Appendix: Constant stray capacitance in the cubic error law

A stray capacitance Cp in parallel with a junction, left in the data, divides the apparent depth by 1 + Cp/C and multiplies the apparent doping by (1 + Cp/C)³. The second statement requires Cp to be independent of bias. This appendix locates that requirement in the derivation, removes it, and evaluates the resulting correction for the fringing capacitance of a circular Schottky contact.

1. Conventions and the cubic law

The semiconductor is n-type with fully ionised donors of density N. The contact has radius R and area A = πR². The absolute permittivity is ε, and q is the positive elementary charge. U is the total band bending, the sum of built-in potential and applied reverse bias, so a change in reverse bias equals the change in U. The depletion approximation holds, and W is the depletion depth under the centre of the contact.

The planar part of the junction has the capacitance

C = εA/W.   (1)

Moving the depletion edge by dW uncovers the charge qNA dW, so C = qNA dW/dU. Differentiating (1) and inserting this relation gives dC/dU = −C³/(qεNA²), or

N = −C³ / (qεA² dC/dU).   (2)

The measured capacitance is Cm = C + Cp. If Cm is used in (1) and (2) in place of C, the apparent depth and doping are

Wa = εA/Cm = W/(1 + Cp/C),   (3)

Na = −Cm³ / (qεA² dCm/dU).   (4)

With constant Cp, dCm/dU = dC/dU. Dividing (4) by (2) then gives

Na = N(1 + Cp/C)³.   (5)

Because Cp/C = CpW/(εA) grows with W, a uniform layer appears to have a doping that rises with depth.

2. Where constancy enters

Equation (3) uses the value of Cp at one bias and no information about its slope. Equation (5) uses the slope: it replaces dCm/dU by dC/dU. This is the first place where constancy enters.

Constancy enters a second time when (5) is applied to a whole profile with a single number Cp. If the stray capacitance varies, the ratio Cp/C must be formed with its value at each bias.

Without the assumption, the slope is dCm/dU = (dC/dU)(1 + dCp/dC), where dCp/dC is the ratio of the two bias derivatives. Equation (4) becomes

Na = N(1 + Cp/C)³ / (1 + dCp/dC).   (6)

To first order in the slope ratio, the new factor is 1 − dCp/dC. Since C falls as U rises, a stray capacitance that rises with reverse bias has dCp/dC < 0 and increases the apparent doping further. One that falls with reverse bias reduces it.

3. Fringing capacitance of a circular contact

To evaluate (6), the fringing capacitance is needed as a function of W. Take a uniformly doped layer whose free surface carries no charge and passes no electric flux. The depleted region then consists of a cylinder under the contact and a ring around it. Let the cross-section of the ring keep its shape as the bias changes, with all its lengths proportional to W. Let the central depth obey the planar relation U = qNW²/(2ε), which gives dW/dU = ε/(qNW).

If s is the distance outward from the contact edge and h(s) the local depletion depth, the volume of the ring is the integral of 2π(R + s)h(s) over s. The area of the cross-section scales as W² and its first moment about the contact edge as W³. Writing them as αW² and βW³, with dimensionless α and β, gives the total depleted charge

Q = qN(πR²W + 2παRW² + 2πβW³).   (7)

The capacitance is dQ/dU = (dQ/dW)(dW/dU):

Cm = επR²/W + 4παεR + 6πβεW.   (8)

The first term is the planar capacitance C. The second is independent of bias: the ring charge per unit length of a straight edge grows as W², and its derivative cancels the factor 1/W in dW/dU. The third term comes from the curvature of the perimeter, which gives the outer part of the ring a greater circumference than the contact edge. Within this model, the curvature term is the whole departure from constancy.

For definite coefficients, let the depletion front outside the contact be a quarter ellipse with vertical semi-axis W and lateral semi-axis λW. Then h(s) = W√(1 − s²/(λW)²), and integration gives α = πλ/4 and β = λ²/3. The fringing capacitance is

Cp(W) = π²λεR + 2πλ²εW.   (9)

With the dimensionless lateral reach u = λW/R, the two quantities required in (6) are

Cp/C = πu + 2u²,   dCp/dC = −2u².   (10)

Hence

Na/N = (1 + πu + 2u²)³ / (1 − 2u²).   (11)

The condition 2u² < 1 keeps the measured capacitance falling with reverse bias.

4. The first correction

Let Na,0 denote the prediction of the constant-stray law when Cp is replaced by its bias-independent part π²λεR:

Na,0/N = (1 + πu)³.   (12)

Compare (11) with (12) at the same bias, and keep terms of first order in the curvature contribution. The numerator supplies the relative change 6u²/(1 + πu), and the slope in the denominator supplies 2u². Therefore

Na = Na,0 (1 + δ),   δ = 2u²[1 + 3/(1 + πu)].   (13)

Both parts are positive. The change in the value of Cp contributes more than the change in slope as long as πu < 2. For u → 0,

δ → 8u² = 8λ²W²/R² = 16λ²εU/(qNR²).   (14)

In this limit the correction is proportional to U. The error of the constant-stray law itself, (1 + πu)³ − 1, tends to 3πu and is proportional to √U. The ratio of the correction to that error tends to 8u/(3π), so a larger contact radius at fixed W reduces the correction faster than it reduces the cubic error.

The apparent depth changes as well. From (3) and (10), Wa = W/(1 + πu + 2u²). Relative to the constant-stray value W/(1 + πu), the first-order change is −2u²/(1 + πu). The apparent depth has no slope contribution because (3) contains no derivative.

5. Size for a model contact

Consider a contact of radius 50 µm on a model semiconductor with assumed relative permittivity 12, assumed donor density 10¹⁵ cm⁻³ and assumed lateral ratio λ = 0.5. The bias-independent part of the fringing capacitance is 0.0262 pF. At U = 32 V the planar capacitance is 0.128 pF, and the curvature term adds 0.00109 pF to the fringing part.

Between U = 2 V and U = 32 V, the fringing capacitance increases by 3.1 %. The effect on the apparent doping is as follows. The column "constant" gives (12), and "full" gives (11). The last two columns give the relative excess of (11) over (12) and its first-order value δ from (13).

U (V) | W (µm) | constant | full | excess (%) | δ (%)
2 | 1.63 | 1.161 | 1.164 | 0.205 | 0.204
8 | 3.26 | 1.339 | 1.350 | 0.793 | 0.790
32 | 6.51 | 1.748 | 1.801 | 3.00 | 2.96

At the largest bias, the constant-stray law predicts that the apparent doping exceeds the true doping by 74.8 %. The variation of the fringing capacitance multiplies this apparent doping by a further 1 + 0.0300. In this model the cubic law therefore accounts for the larger part of the false rise, and the bias dependence of the stray adds to it.

How do these two contributions shrink as the contact is made larger? The plot shows the relative excess of (12) over the true doping and that of (11) over (12) against the contact radius, at U = 32 V with relative permittivity 12, donor density 10¹⁵ cm⁻³ and λ = 0.5. Both fall with increasing radius, but the excess due to the bias dependence falls more steeply, so the constant-stray law describes the apparent doping of a large contact better than that of a small one.

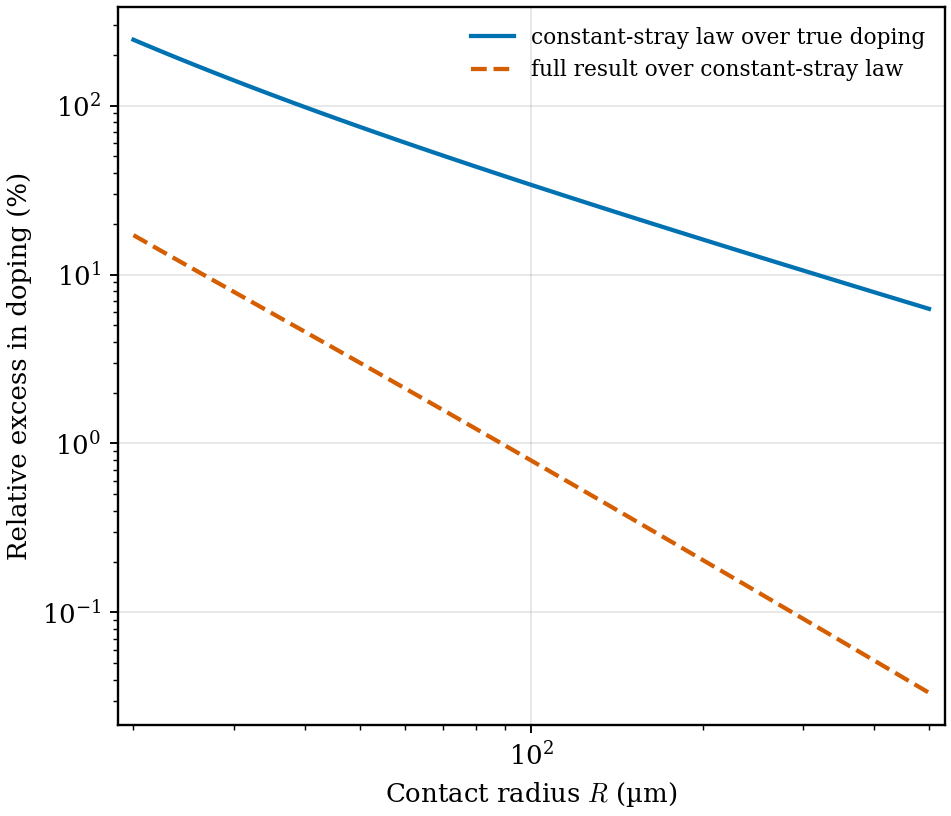

The apparent depth at the same bias is 5.408 µm with the constant part alone and 5.370 µm with the full fringing capacitance. The true central depth is 6.515 µm.

These percentages depend on the assumed lateral ratio. For an assumed quarter-circular front, λ = 1, the excess of (11) over (12) at U = 32 V is 11.2 %. The increase over the value for λ = 0.5 follows from the factor λ² in (14), modified by the denominator 1 + πu in (13).

6. What remains after subtracting a constant

The same variation limits a correction that subtracts one constant from all the data. Suppose the subtracted constant equals the fringing capacitance at a reference depth W₀, with u₀ = λW₀/R. The remaining stray capacitance, divided by C, is 2u(u − u₀), while the slope ratio is still −2u². Equation (6) gives

Na/N = [1 + 2u(u − u₀)]³ / (1 − 2u²).   (15)

At the reference depth the numerator equals 1 and the apparent depth is correct. The apparent doping is still too high by the factor 1/(1 − 2u₀²), because subtracting a constant leaves the derivative unchanged. A correct capacitance at one bias is therefore insufficient for a correct doping at that bias.

To first order in the curvature contribution, the relative doping error is

8u² − 6uu₀.   (16)

It is negative for 0 < u < 3u₀/4, reaches its minimum −9u₀²/8 at u = 3u₀/8, and is positive for u > 3u₀/4. A uniform layer then shows a shallow dip followed by a rise. Choosing u₀ = 0, which subtracts the bias-independent part alone, removes the dip and leaves the error 8u².

For the model contact with λ = 0.5 and the reference at U = 32 V, (15) gives a doping error of 0.856 % at the reference bias and −0.424 % at U = 8 V. Both errors disappear if the full function Cp(W) of (9) is subtracted at each bias, since this restores both the value and the slope of C in (2).